\section*{Surface-suppressed ordering of an in-plane polarised film}

\subsection*{Statement}

A ferroelectric film occupies $-d/2\le z\le d/2$ and carries a polarisation $P(z)$ parallel to its faces. A prime denotes $d/dz$. The free energy per unit area is
\begin{equation}
F[P]=\int_{-d/2}^{d/2}\left[-\frac a2P^2+\frac b4P^4+\frac g2P'^2\right]dz+\frac{g}{2L}\left[P(d/2)^2+P(-d/2)^2\right],
\label{eq:F}
\end{equation}
with $a,b,g,L>0$. Define
\begin{equation}
q=\sqrt{a/g},\qquad d_c=\frac2q\arctan\frac1{qL}.
\label{eq:dc}
\end{equation}
For each thickness $d$, let $k(d)$ be the solution of
\begin{equation}
k\tan\frac{kd}{2}=\frac1L,\qquad 0<\frac{kd}{2}<\frac\pi2 .
\label{eq:k}
\end{equation}
The following results hold.

\begin{enumerate}
\item \textbf{Critical thickness.} For $d\le d_c$ the unpolarised state $P=0$ is the unique minimiser of $F$. For $d>d_c$ every minimiser is polarised. At $d=d_c$ one has $q\tan(qd_c/2)=1/L$.
\item \textbf{Weak surface suppression.} The critical thickness obeys
\begin{equation}
\frac{2g}{aL}\left(1-\frac{g}{3aL^2}\right)<d_c<\frac{2g}{aL},
\label{eq:weak}
\end{equation}
so that $d_c\,aL/(2g)\to1$ when $L\sqrt{a/g}\to\infty$.
\item \textbf{Onset at fixed thickness.} A film of thickness $d$ orders when $a$ exceeds $gk(d)^2$, and
\begin{equation}
\frac{8}{d(4L+d)}<k(d)^2<\frac{2}{Ld}.
\label{eq:kbounds}
\end{equation}
\item \textbf{Ordered film.} For $d>d_c$ a minimiser has no zero in the film, so it contains no domain wall parallel to the faces. Its mean square polarisation is at most $[a-gk(d)^2]/b$, which tends to zero as $d$ decreases to $d_c$.
\end{enumerate}

\subsection*{Premises and conventions}

The film is laterally unbounded, no field is applied, and the polarisation is $\mathbf P=P(z)\,\hat{\mathbf x}$. The bound charge density is
\begin{equation}
-\nabla\cdot\mathbf P=-\frac{\partial P(z)}{\partial x}=0 .
\end{equation}
The faces have normals $\pm\hat{\mathbf z}$, so the surface charge $\mathbf P\cdot\mathbf n$ vanishes as well. With no free charge, the electrostatic equations are satisfied by zero field, and (\ref{eq:F}) needs no electrostatic term.

The coefficient $a$ is positive, which means that the uniform bulk state $P=0$ is unstable. The coefficient $b$ is positive, so the energy density is bounded below. The coefficient $g$ measures the cost of variation along $z$. The term with $L$ is the surface energy; it is positive and therefore suppresses the polarisation at both faces. The two faces are equivalent.

Admissible profiles have a square-integrable derivative. In one dimension such profiles are continuous, so the face values in (\ref{eq:F}) are defined. The equilibrium state at fixed $a$ and $d$ is a minimiser of $F$.

\subsection*{Proof}

\paragraph{Step 1: field equation and boundary conditions.}
Replace $P$ by $P+s\eta$, where $\eta$ is any admissible profile, and differentiate with respect to $s$ at $s=0$. For a twice differentiable $P$, integration of $gP'\eta'$ by parts gives
\begin{equation}
g\int_{-d/2}^{d/2}P'\eta'\,dz=g\left[P'\eta\right]_{-d/2}^{d/2}-g\int_{-d/2}^{d/2}P''\eta\,dz .
\end{equation}
The first variation is therefore
\begin{eqnarray}
\delta F&=&\int_{-d/2}^{d/2}\left(-aP+bP^3-gP''\right)\eta\,dz
+g\left[P'(d/2)+\frac{P(d/2)}L\right]\eta(d/2)\nonumber\\
&&{}-g\left[P'(-d/2)-\frac{P(-d/2)}L\right]\eta(-d/2).
\label{eq:var}
\end{eqnarray}
Profiles $\eta$ that vanish at the faces make the integrand factor vanish. The face values of $\eta$ are then free, which makes both brackets vanish. A stationary state thus obeys
\begin{equation}
gP''=-aP+bP^3,\qquad P'(\pm d/2)=\mp\frac{P(\pm d/2)}{L}.
\label{eq:EL}
\end{equation}
The tangent to the profile at the upper face is $P(d/2)\,[1-(z-d/2)/L]$. It reaches zero at a distance $L$ outside the film. The same holds at the lower face by reflection, so $L$ is the extrapolation length, counted positive when the zero lies outside.

\paragraph{Step 2: linear modes.}
For infinitesimal $P$ the cubic term in (\ref{eq:EL}) drops out, and $P''=-q^2P$. The general solution is $P=A\cos qz+B\sin qz$. Write $C=\cos(qd/2)$ and $S=\sin(qd/2)$. The two boundary conditions become
\begin{eqnarray}
\left(-qS+\frac CL\right)A+\left(qC+\frac SL\right)B&=&0,\nonumber\\
\left(qS-\frac CL\right)A+\left(qC+\frac SL\right)B&=&0 .
\label{eq:two}
\end{eqnarray}
A nonzero pair $(A,B)$ exists when the determinant vanishes:
\begin{equation}
-2\left(qS-\frac CL\right)\left(qC+\frac SL\right)=0 .
\label{eq:det}
\end{equation}
The first factor vanishes for $q\tan(qd/2)=1/L$ and belongs to the even mode $\cos qz$. Its solutions are
\begin{equation}
d=\frac2q\left[\arctan\frac1{qL}+n\pi\right],\qquad n=0,1,2,\ldots
\end{equation}
The second factor vanishes for $\tan(qd/2)=-qL$ and belongs to the odd mode $\sin qz$. Since the tangent is negative there, $qd/2>\pi/2$. The smallest thickness with a linear mode is thus the even solution with $n=0$, which is $d_c$ of (\ref{eq:dc}). Steps 3 to 5 prove that this thickness separates the unpolarised from the polarised minimisers of the full energy.

\paragraph{Step 3: the number $k(d)$.}
On the interval allowed in (\ref{eq:k}), the equation for $k$ can be solved for the thickness:
\begin{equation}
d=\frac2k\arctan\frac1{kL}.
\label{eq:dk}
\end{equation}
Both factors on the right are positive, continuous and strictly decreasing in $k$. Their product tends to infinity for $k\to0$ and to zero for $k\to\infty$. Each $d>0$ therefore has exactly one $k(d)$, and $k(d)$ is continuous and strictly decreasing. Comparison of (\ref{eq:dk}) with (\ref{eq:dc}) gives $k(d_c)=q$. Hence
\begin{equation}
gk(d)^2\ge a\ \mbox{ for }\ d\le d_c,\qquad gk(d)^2<a\ \mbox{ for }\ d>d_c .
\label{eq:order}
\end{equation}

\paragraph{Step 4: an identity for the energy.}
Let $k=k(d)$ and $\varphi(z)=\cos kz$. Because $kd/2<\pi/2$, the function $\varphi$ is positive on the whole film, faces included. Every admissible profile can then be written as $P=\varphi u$ with an admissible $u$. The product rule gives
\begin{equation}
P'^2=\varphi'^2u^2+2\varphi\varphi'uu'+\varphi^2u'^2 .
\end{equation}
It also gives
\begin{equation}
(\varphi\varphi'u^2)'=\varphi'^2u^2+\varphi\varphi''u^2+2\varphi\varphi'uu' .
\end{equation}
Subtract the second line from the first and insert $\varphi''=-k^2\varphi$:
\begin{equation}
P'^2=(\varphi\varphi'u^2)'+k^2P^2+\varphi^2u'^2 .
\label{eq:local}
\end{equation}
The total derivative integrates to a face term. Since $\varphi\varphi'u^2=(\varphi'/\varphi)P^2$ and $\varphi'/\varphi=-k\tan kz$, equation (\ref{eq:k}) yields
\begin{equation}
\left[\frac{\varphi'}{\varphi}P^2\right]_{-d/2}^{d/2}=-\frac1L\left[P(d/2)^2+P(-d/2)^2\right].
\end{equation}
Integration of (\ref{eq:local}) over the film therefore gives
\begin{equation}
\int P'^2dz+\frac1L\left[P(d/2)^2+P(-d/2)^2\right]=k^2\int P^2dz+\int\varphi^2u'^2dz ,
\label{eq:id}
\end{equation}
where integrals without limits extend over the film. Multiply by $g/2$ and insert the result into (\ref{eq:F}):
\begin{equation}
F[P]=-\frac{\Delta}{2}\int P^2dz+\frac g2\int\varphi^2u'^2dz+\frac b4\int P^4dz,\qquad \Delta=a-gk(d)^2 .
\label{eq:Fid}
\end{equation}
The surface energy has been absorbed completely into $\Delta$ and the middle term.

\paragraph{Step 5: the two sides of the threshold.}
Let $d\le d_c$. Then $\Delta\le0$ by (\ref{eq:order}), and the first two terms of (\ref{eq:Fid}) are not negative. Thus
\begin{equation}
F[P]\ge\frac b4\int P^4dz .
\end{equation}
The right side is positive for every continuous profile other than $P=0$, while $F[0]=0$. The unpolarised state is the unique minimiser, also at $d=d_c$.

Let $d>d_c$. Then $\Delta>0$. The trial profile $P=A\varphi$ has $u=A$ and $u'=0$, so
\begin{equation}
F[A\varphi]=-\frac{\Delta}{2}I_2A^2+\frac b4I_4A^4,\qquad I_n=\int\varphi^n\,dz .
\label{eq:trial}
\end{equation}
For small nonzero $A$ the quadratic term dominates and $F$ is negative. The state $P=0$ is then not a minimiser.

A minimiser exists. From
\begin{equation}
-\frac a2P^2+\frac b4P^4=\frac b4\left(P^2-\frac ab\right)^2-\frac{a^2}{4b}
\end{equation}
it follows that $F$ is bounded below and that a minimising sequence has bounded $\int P'^2dz$ and bounded $\int P^4dz$. Such a sequence has a uniformly convergent subsequence whose derivatives converge weakly. The terms without derivatives converge, and the convex gradient term cannot exceed its limit inferior. The limit profile is therefore a minimiser. It satisfies the weak form of the field equation, which makes $P''$ continuous, so (\ref{eq:EL}) applies. This proves result 1.

\paragraph{Step 6: weak surface suppression.}
Set $\epsilon=1/(qL)$, so that $\epsilon^2=g/(aL^2)$. For $t>0$,
\begin{equation}
1-t^2<\frac1{1+t^2}<1 ,
\end{equation}
where the left inequality follows from $(1-t^2)(1+t^2)=1-t^4<1$. Integration from $0$ to $\epsilon$ gives
\begin{equation}
\epsilon-\frac{\epsilon^3}{3}<\arctan\epsilon<\epsilon .
\end{equation}
Multiply by $2/q$ and use $2\epsilon/q=2/(q^2L)=2g/(aL)$. The result is (\ref{eq:weak}). The relative difference between $d_c$ and $2g/(aL)$ is smaller than $\epsilon^2/3$.

The upper bound has a direct energy meaning. A uniform profile $P=P_0$ has the quadratic energy
\begin{equation}
\left(-\frac{ad}{2}+\frac gL\right)P_0^2 .
\end{equation}
It changes sign at $d=2g/(aL)$, where the bulk gain equals the cost of the two faces. The mode $\cos qz$ lowers the face values, and by (\ref{eq:weak}) the threshold lies at a smaller thickness. The ratio of face to centre polarisation in this mode at $d_c$ is
\begin{equation}
\cos\frac{qd_c}{2}=\frac1{\sqrt{1+\tan^2(qd_c/2)}}=\frac1{\sqrt{1+\epsilon^2}} ,
\label{eq:ratio}
\end{equation}
which tends to 1 for $\epsilon\to0$. The onset mode becomes uniform in this limit.

\paragraph{Step 7: onset at fixed thickness.}
By (\ref{eq:order}) and step 5, a film of thickness $d$ is polarised when $a>gk(d)^2$ and unpolarised otherwise. To bound $k(d)$, put $x=kd/2$ and $\lambda=d/(2L)$. Equation (\ref{eq:k}) becomes
\begin{equation}
x\tan x=\lambda,\qquad 0<x<\frac\pi2 .
\label{eq:x}
\end{equation}
Since $\tan x>x$, one has $x^2<\lambda$. For the lower bound, suppose first that $x^2<2$. Then $\sin x<x$ and $\cos x>1-x^2/2>0$ give
\begin{equation}
\lambda<\frac{x^2}{1-x^2/2},\qquad\mbox{hence}\qquad x^2>\frac{\lambda}{1+\lambda/2} .
\end{equation}
If instead $x^2\ge2$, the same bound holds because $\lambda/(1+\lambda/2)<2$. Multiplication of both bounds by $4/d^2$ gives (\ref{eq:kbounds}).

Let now $a=\alpha_0(T_0-T)$ with $\alpha_0>0$, and let $\alpha_0$, $g$ and $L$ be independent of the temperature $T$. Here $T_0$ is the bulk ordering temperature. The film orders below
\begin{equation}
T_c(d)=T_0-\frac{g\,k(d)^2}{\alpha_0} ,
\label{eq:Tc}
\end{equation}
and the upper bound in (\ref{eq:kbounds}) limits the shift to less than $2g/(\alpha_0Ld)$.

\paragraph{Step 8: the ordered film.}
Let $d>d_c$ and let $P$ be a minimiser. Replacing $P$ by $|P|$ leaves every term of (\ref{eq:F}) unchanged, so $|P|$ is a minimiser too and obeys (\ref{eq:EL}). Suppose that $|P|$ vanishes at some point. At an interior point its derivative vanishes because the point is a minimum of a differentiable function. At a face the derivative vanishes by the boundary condition. The field equation with zero value and zero slope at one point has the unique solution $P=0$, which step 5 excludes. Hence $P$ has no zero and keeps one sign throughout the thickness.

For the size of $P$, multiply the field equation in (\ref{eq:EL}) by $P$, integrate by parts with the boundary conditions, and apply (\ref{eq:id}):
\begin{equation}
b\int P^4dz=\Delta\int P^2dz-g\int\varphi^2u'^2dz\le\Delta\int P^2dz .
\end{equation}
The Cauchy--Schwarz inequality gives $(\int P^2dz)^2\le d\int P^4dz$. Combining the two and dividing by the positive number $b\int P^2dz$ yields
\begin{equation}
\frac1d\int P^2dz\le\frac{\Delta}{b}=\frac{a-gk(d)^2}{b} .
\end{equation}
As $d$ decreases to $d_c$, $k(d)$ tends to $q$ and the bound tends to zero. The onset is continuous in the mean square polarisation. This completes result 4.

\paragraph{Step 9: energy of the ordered film.}
The same tools bracket the minimum energy. Drop the middle term of (\ref{eq:Fid}), use the Cauchy--Schwarz inequality, and minimise over $X=\int P^2dz$:
\begin{equation}
F[P]\ge-\frac\Delta2X+\frac{b}{4d}X^2\ge-\frac{\Delta^2d}{4b} .
\end{equation}
The trial energy (\ref{eq:trial}) is lowest at $A^2=\Delta I_2/(bI_4)$. Therefore
\begin{equation}
-\frac{\Delta^2d}{4b}\le\min F\le-r\,\frac{\Delta^2d}{4b},\qquad r=\frac{I_2^2}{d\,I_4} .
\label{eq:bracket}
\end{equation}
The integrals are
\begin{equation}
I_2=\frac d2+\frac{\sin kd}{2k},\qquad I_4=\frac{3d}8+\frac{\sin kd}{2k}+\frac{\sin2kd}{16k} .
\end{equation}
Since $\varphi\le1$, one has $I_4\le I_2$ and $r\ge I_2/d$. Since $\varphi\ge\cos(kd/2)$, it follows that $r\ge\cos^2(kd/2)$. The cosine profile thus attains at least this fraction of the largest possible energy gain.

\subsection*{Numerical illustration}

Consider a model ferroelectric memory film with weak surface suppression, held 2 K below the bulk ordering temperature. The assumed parameters are $\alpha_0=$ 5 × 10⁵ V\,m\,C$^{-1}$\,K$^{-1}$, $g=$ 4 × 10⁻¹⁰ V\,m$^3$\,C$^{-1}$ and $L=$ 200 nm. They give $a=\alpha_0(T_0-T)=$ 1.00 × 10⁶ V\,m\,C$^{-1}$ and $\sqrt{g/a}=$ 20 nm. The extrapolation length exceeds this length by the factor $qL=$ 10.

Equation (\ref{eq:dc}) gives the critical thickness
\begin{equation}
d_c=\mbox{3.987 nm},
\end{equation}
and the weak-suppression formula $2g/(aL)$ gives 4.000 nm. The face polarisation of the onset mode is 0.9950 times the centre value, by (\ref{eq:ratio}).

The extrapolation length $L$ is varied in the figure, which compares the critical thickness $d_c$ with the weak-suppression formula $2g/(aL)$ at fixed $a=$ 1.00 × 10⁶ V\,m\,C$^{-1}$ and $g=$ 4 × 10⁻¹⁰ V\,m$^3$\,C$^{-1}$. The two curves merge when $L$ is much larger than $\sqrt{g/a}$, marked by the vertical line. Towards smaller $L$ the formula increasingly overestimates $d_c$.

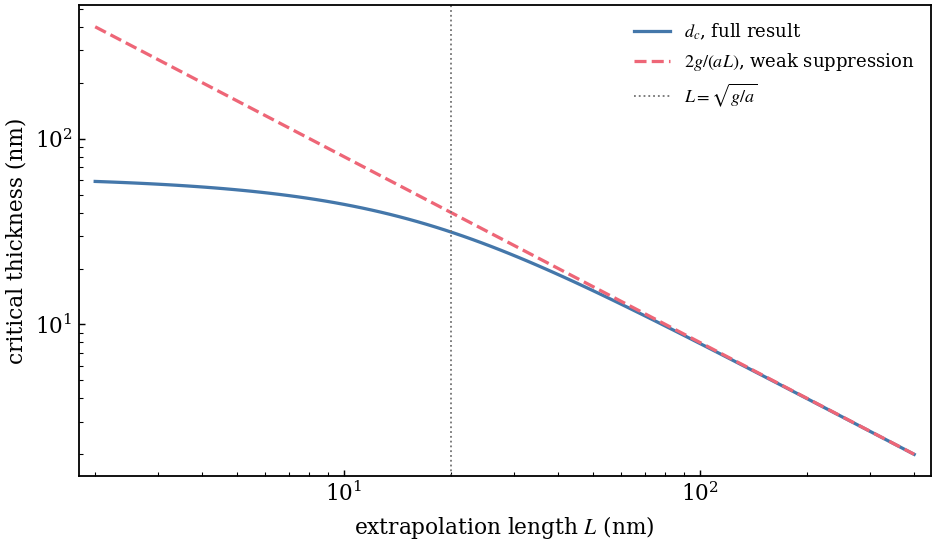

A film of the same model with thickness 8 nm is thicker than $d_c$ and is therefore polarised at this temperature. Solving (\ref{eq:x}) and inserting $k=2x/d$ into (\ref{eq:Tc}) places its onset 0.9934 K below $T_0$. By (\ref{eq:bracket}), its cosine trial profile attains at least the fraction 0.980 of the largest possible energy gain.